# Rolling threshold for a particle inside the acoustic boundary layer

**The claim.** A sphere of radius $a$ adheres to a flat wall. Liquid far from the wall oscillates parallel to it with velocity $U\cos\omega t$. For $a\ll\delta$, where $\delta=\sqrt{2\nu/\omega}$, and for a JKR (Johnson–Kendall–Roberts) contact, rolling starts at the velocity amplitude

$$U_c=\frac{3Wa_c}{C\,\mu a^2\sqrt{\omega/\nu}},\qquad a_c=\left(\frac{6\pi Wa^2}{K}\right)^{1/3},\qquad C=27.96.$$

**Conventions.** The wall is the plane $y=0$, with liquid at $y>0$ and $x$ along the flow. $U$ is a peak amplitude and $\omega=2\pi f$. The liquid has viscosity $\mu$, density $\rho$ and $\nu=\mu/\rho$. $W$ is the work of adhesion per unit area in the liquid. The elastic constant is $K=\tfrac43E^*$, where $1/E^*$ is the sum of $(1-\sigma^2)/E$ over the two solids, with Young modulus $E$ and Poisson ratio $\sigma$.

**Premises.**

1. The liquid is Newtonian and incompressible across the layer, and does not slip on the solids. The wall is at rest and the outer flow is uniform along it.
2. The result is the leading order in $a/\delta$, at small Reynolds number $\hat\gamma a^2/\nu$, where $\hat\gamma$ is the peak wall shear rate.
3. The sphere is smooth and elastic. Its contact radius and indentation are small compared with $a$, so the liquid sees a sphere that touches the wall with its centre at height $a$.
4. The contact does not slide. Weight and other external normal loads are set to zero.
5. Adhesion resists rolling with the moment "pull-off force times zero-load contact radius". This closure is discussed below.

## Comment 1. Where the wall shear rate comes from

Without the particle, the flow is $u(y,t)$ along $x$. The convective term vanishes because $u$ does not depend on $x$. There is no normal velocity, so the pressure does not vary with $y$, and its gradient is fixed by the outer acceleration:

$$\frac{\partial u}{\partial t}=\frac{d}{dt}(U\cos\omega t)+\nu\frac{\partial^2u}{\partial y^2}.$$

The difference $u-U\cos\omega t$ therefore obeys a diffusion equation. It equals $-U\cos\omega t$ at the wall and vanishes far away. With time factor $e^{i\omega t}$, its decaying solution is proportional to $e^{-(1+i)y/\delta}$, because $\nu(1+i)^2/\delta^2=i\omega$. The real part gives

$$u=U\left[\cos\omega t-e^{-y/\delta}\cos(\omega t-y/\delta)\right].$$

Differentiation at $y=0$ gives

$$\gamma(t)=\frac U\delta(\cos\omega t-\sin\omega t)=U\sqrt{\frac{\omega}{\nu}}\,\cos\!\left(\omega t+\frac\pi4\right).$$

The peak is $\hat\gamma=U\sqrt{\omega/\nu}$. It is $\sqrt2\,U/\delta$, not $U/\delta$: the two terms in the bracket are a quarter period apart and add to an amplitude $\sqrt2$. The shear leads the outer velocity by one eighth of a period.

## Comment 2. What $a\ll\delta$ buys

Expansion of the profile near the wall gives

$$u=\gamma(t)\,y+U\frac{y^2}{\delta^2}\sin\omega t+\dots$$

At the instant $\omega t=-\pi/4$ of peak shear, the second term divided by the first is $-y/(2\delta)$. At the top of the sphere, $y=2a$, this ratio is $-a/\delta$. The oscillating pressure gradient also pushes on the sphere, with a force of order $\rho\omega Ua^3$. Divided by the viscous scale $\mu\hat\gamma a^2$, this is $a\sqrt{\omega/\nu}=\sqrt2\,a/\delta$. Both corrections vanish in the limit $a/\delta\to0$.

The disturbance made by the sphere has length scale $a$. In its momentum equation the time derivative, compared with the viscous term, carries the factor $\omega a^2/\nu=2(a/\delta)^2$. It drops out in the same limit. What remains at each instant is the steady Stokes problem of a fixed sphere in the linear shear $u=\gamma y$. This is the meaning of "quasisteady" here.

## Comment 3. The moment has two parts

Stokes flow is linear, so the drag and the couple about the centre are proportional to $\mu\gamma$. Dimensions then fix the powers of $a$:

$$F=6\pi f_D\,\mu\gamma a^2,\qquad T=4\pi f_T\,\mu\gamma a^3.$$

The prefactors are those of an unbounded liquid. There the drag is $6\pi\mu a$ times the velocity $\gamma a$ at the centre, and the couple is $8\pi\mu a^3$ times the angular velocity $\gamma/2$ of the liquid. The wall enters through $f_D$ and $f_T$. O'Neill's solution for a fixed sphere touching a plane gives $f_D=1.7009$ and $f_T=0.9440$.

The normal force is zero. Reversal of the shear reverses it by linearity, while reflection $x\to-x$ reverses the shear and leaves the normal force unchanged. The force thus equals its own negative.

Drag and couple both turn the sphere forward. The drag acts at height $a$, so about any transverse axis in the wall plane

$$M=Fa+T=N\mu\gamma a^3,\qquad N=6\pi f_D+4\pi f_T=43.92.$$

The friction that prevents sliding lies in the wall plane and adds no moment. If the couple $T$ were forgotten, the threshold would come out too high by the factor $N/(6\pi f_D)=1.37$.

## Comment 4. The two JKR quantities belong to different states

The JKR relation between the compressive load $P$ and the contact radius $A$ is

$$P=\frac{KA^3}{a}-\sqrt{6\pi WKA^3}.$$

With $s=A^{3/2}$ it becomes a parabola,

$$P=\frac{Ks^2}{a}-s\sqrt{6\pi WK}.$$

*Zero load.* The nonzero root is $s_0=a\sqrt{6\pi W/K}$. Squaring gives $a_c^3=6\pi Wa^2/K$.

*Pull-off.* The minimum lies at $s_0/2$, where $P=-\tfrac32\pi Wa$. The pull-off force is therefore $P_c=\tfrac32\pi Wa$, independent of $K$.

At the minimum $A^3=a_c^3/4$, so the contact radius at pull-off is $4^{-1/3}a_c$. The product $P_ca_c$ combines the force of one state with the radius of the other. This is why premise 5 is needed as a separate statement.

Its mechanical picture is a tipping sphere. Adhesion is represented by a force $P_c$ along the axis of the contact, and the wall answers with an equal push. The push can move forward as far as the rim of the disc, whose radius stays at $a_c$ because the flow adds no normal load. The largest moment of this pair is

$$M_{\rm ad}=P_ca_c=\tfrac32\pi Wa\,a_c.$$

## Comment 5. The balance and its exponents

Rolling starts when the peak of $M$ reaches $M_{\rm ad}$:

$$N\mu a^3U_c\sqrt{\frac{\omega}{\nu}}=\frac32\pi Wa\,a_c.$$

Division by the factors that multiply $U_c$ gives

$$U_c=\frac{3\pi Wa_c}{2N\mu a^2\sqrt{\omega/\nu}}=\frac{3Wa_c}{C\mu a^2\sqrt{\omega/\nu}},\qquad C=\frac{2N}{\pi}=12f_D+8f_T.$$

The radius $a_c$ itself depends on $a$. Insertion of $a_c$ and of $\mu/\sqrt\nu=\sqrt{\rho\mu}$ displays every exponent:

$$U_c=\frac{3(6\pi)^{1/3}}{C}\;\frac{W^{4/3}}{K^{1/3}\,a^{4/3}\sqrt{\rho\mu\omega}}.$$

At fixed material constants, $U_c\propto a^{-4/3}\omega^{-1/2}$. Half the radius raises the threshold by the factor $2^{4/3}=2.52$. Four times the frequency halves it, as long as $a\ll\delta$ still holds.

## Comment 6. A small stiff sphere needs another contact law

JKR theory places adhesion inside the contact disc. Tabor's parameter decides whether this is consistent:

$$\tau=\left(\frac{aW^2}{E^{*2}z_0^3}\right)^{1/3},$$

where $z_0$ is the range of the surface forces. JKR theory applies for $\tau\gg1$. For $\tau\ll1$ the DMT (Derjaguin–Muller–Toporov) law applies, in which the attraction acts outside the disc:

$$P=\frac{KA^3}{a}-2\pi Wa.$$

Its pull-off force, reached at $A=0$, is $2\pi Wa$. Its zero-load radius is $a_D=(2\pi Wa^2/K)^{1/3}=3^{-1/3}a_c$.

The tipping picture is more direct here. The attraction has the resultant $2\pi Wa$ on the axis, as long as it stays axisymmetric. The pressure inside the disc is compressive, so its resultant cannot leave the disc. With the disc held at its zero-load radius, the moment is bounded by $2\pi Wa\,a_D$. The balance of Comment 5 then reads

$$U_c^{D}=\frac{4Wa_D}{C\mu a^2\sqrt{\omega/\nu}},\qquad \frac{U_c^{D}}{U_c}=\frac{4}{3^{4/3}}=0.924.$$

The change of contact law alters the prefactor and leaves all exponents as they were.

## Comment 7. Numbers for an alumina particle on silicon at 3 MHz

The radius is $a=30$ nm. The alumina particle is modelled as a sphere with an assumed plane-strain modulus $E/(1-\sigma^2)$ of 400 GPa. Also assumed are $W=0.01$ J/m², $z_0=0.3$ nm, and a rinse liquid with $\mu=0.001$ Pa s and $\rho=1000$ kg/m³. The thresholds below are therefore those of the model.

**Elasticity.** Silicon is replaced by an isotropic solid with the Voigt averages of the compiled elastic constants (Oses 2018), $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$ GPa:

$$B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \frac{E}{1-\sigma^2}=\frac{4G(3B+G)}{3B+4G}.$$

This gives a plane-strain modulus of 174 GPa for the wall. The pair has $E^*=121$ GPa and $K=162$ GPa.

**Choice of contact law.** Tabor's parameter is $\tau=0.020$. It is below 1/10, so the DMT form is used. The zero-load contact radius is $a_D=0.705$ nm, less than 1/20 of $a$.

**Flow.** The layer thickness is $\delta=326$ nm and $a/\delta=0.092$, again below 1/10.

**Threshold.** The rolling threshold of the model is

$$U_c^{D}=0.258\ \text{m/s}.$$

The peak shear rate at this amplitude is 1.12 × 10⁶ s⁻¹. The Reynolds number $\hat\gamma a^2/\nu$ is 0.0010, below 1/100, as premise 2 requires. With the same inputs, the JKR formula would give 0.279 m/s.

How much harder must the liquid be driven to roll a smaller particle? The plot shows the DMT threshold $U_c^{D}$ against the radius at 0.75 MHz and 3 MHz, with $W=0.01$ J/m², $K=162$ GPa and the same rinse liquid. At the higher frequency the threshold rises from 0.258 m/s at 30 nm to 1.12 m/s at 10 nm, and at every radius the lower frequency doubles it.

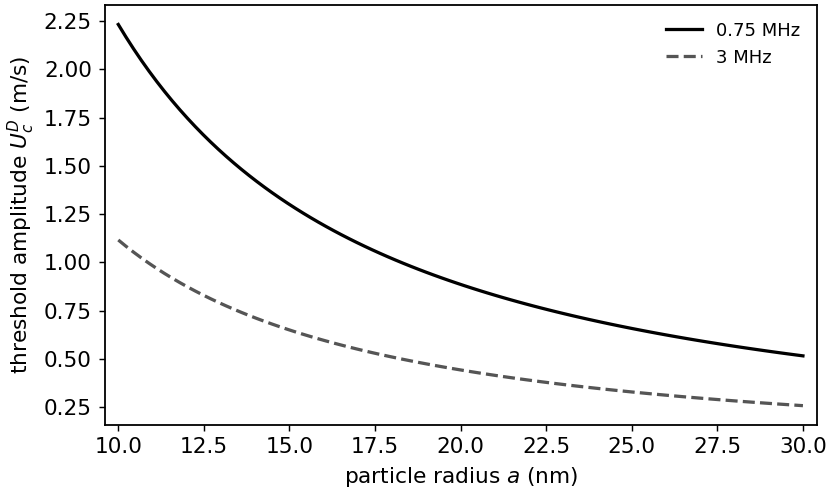

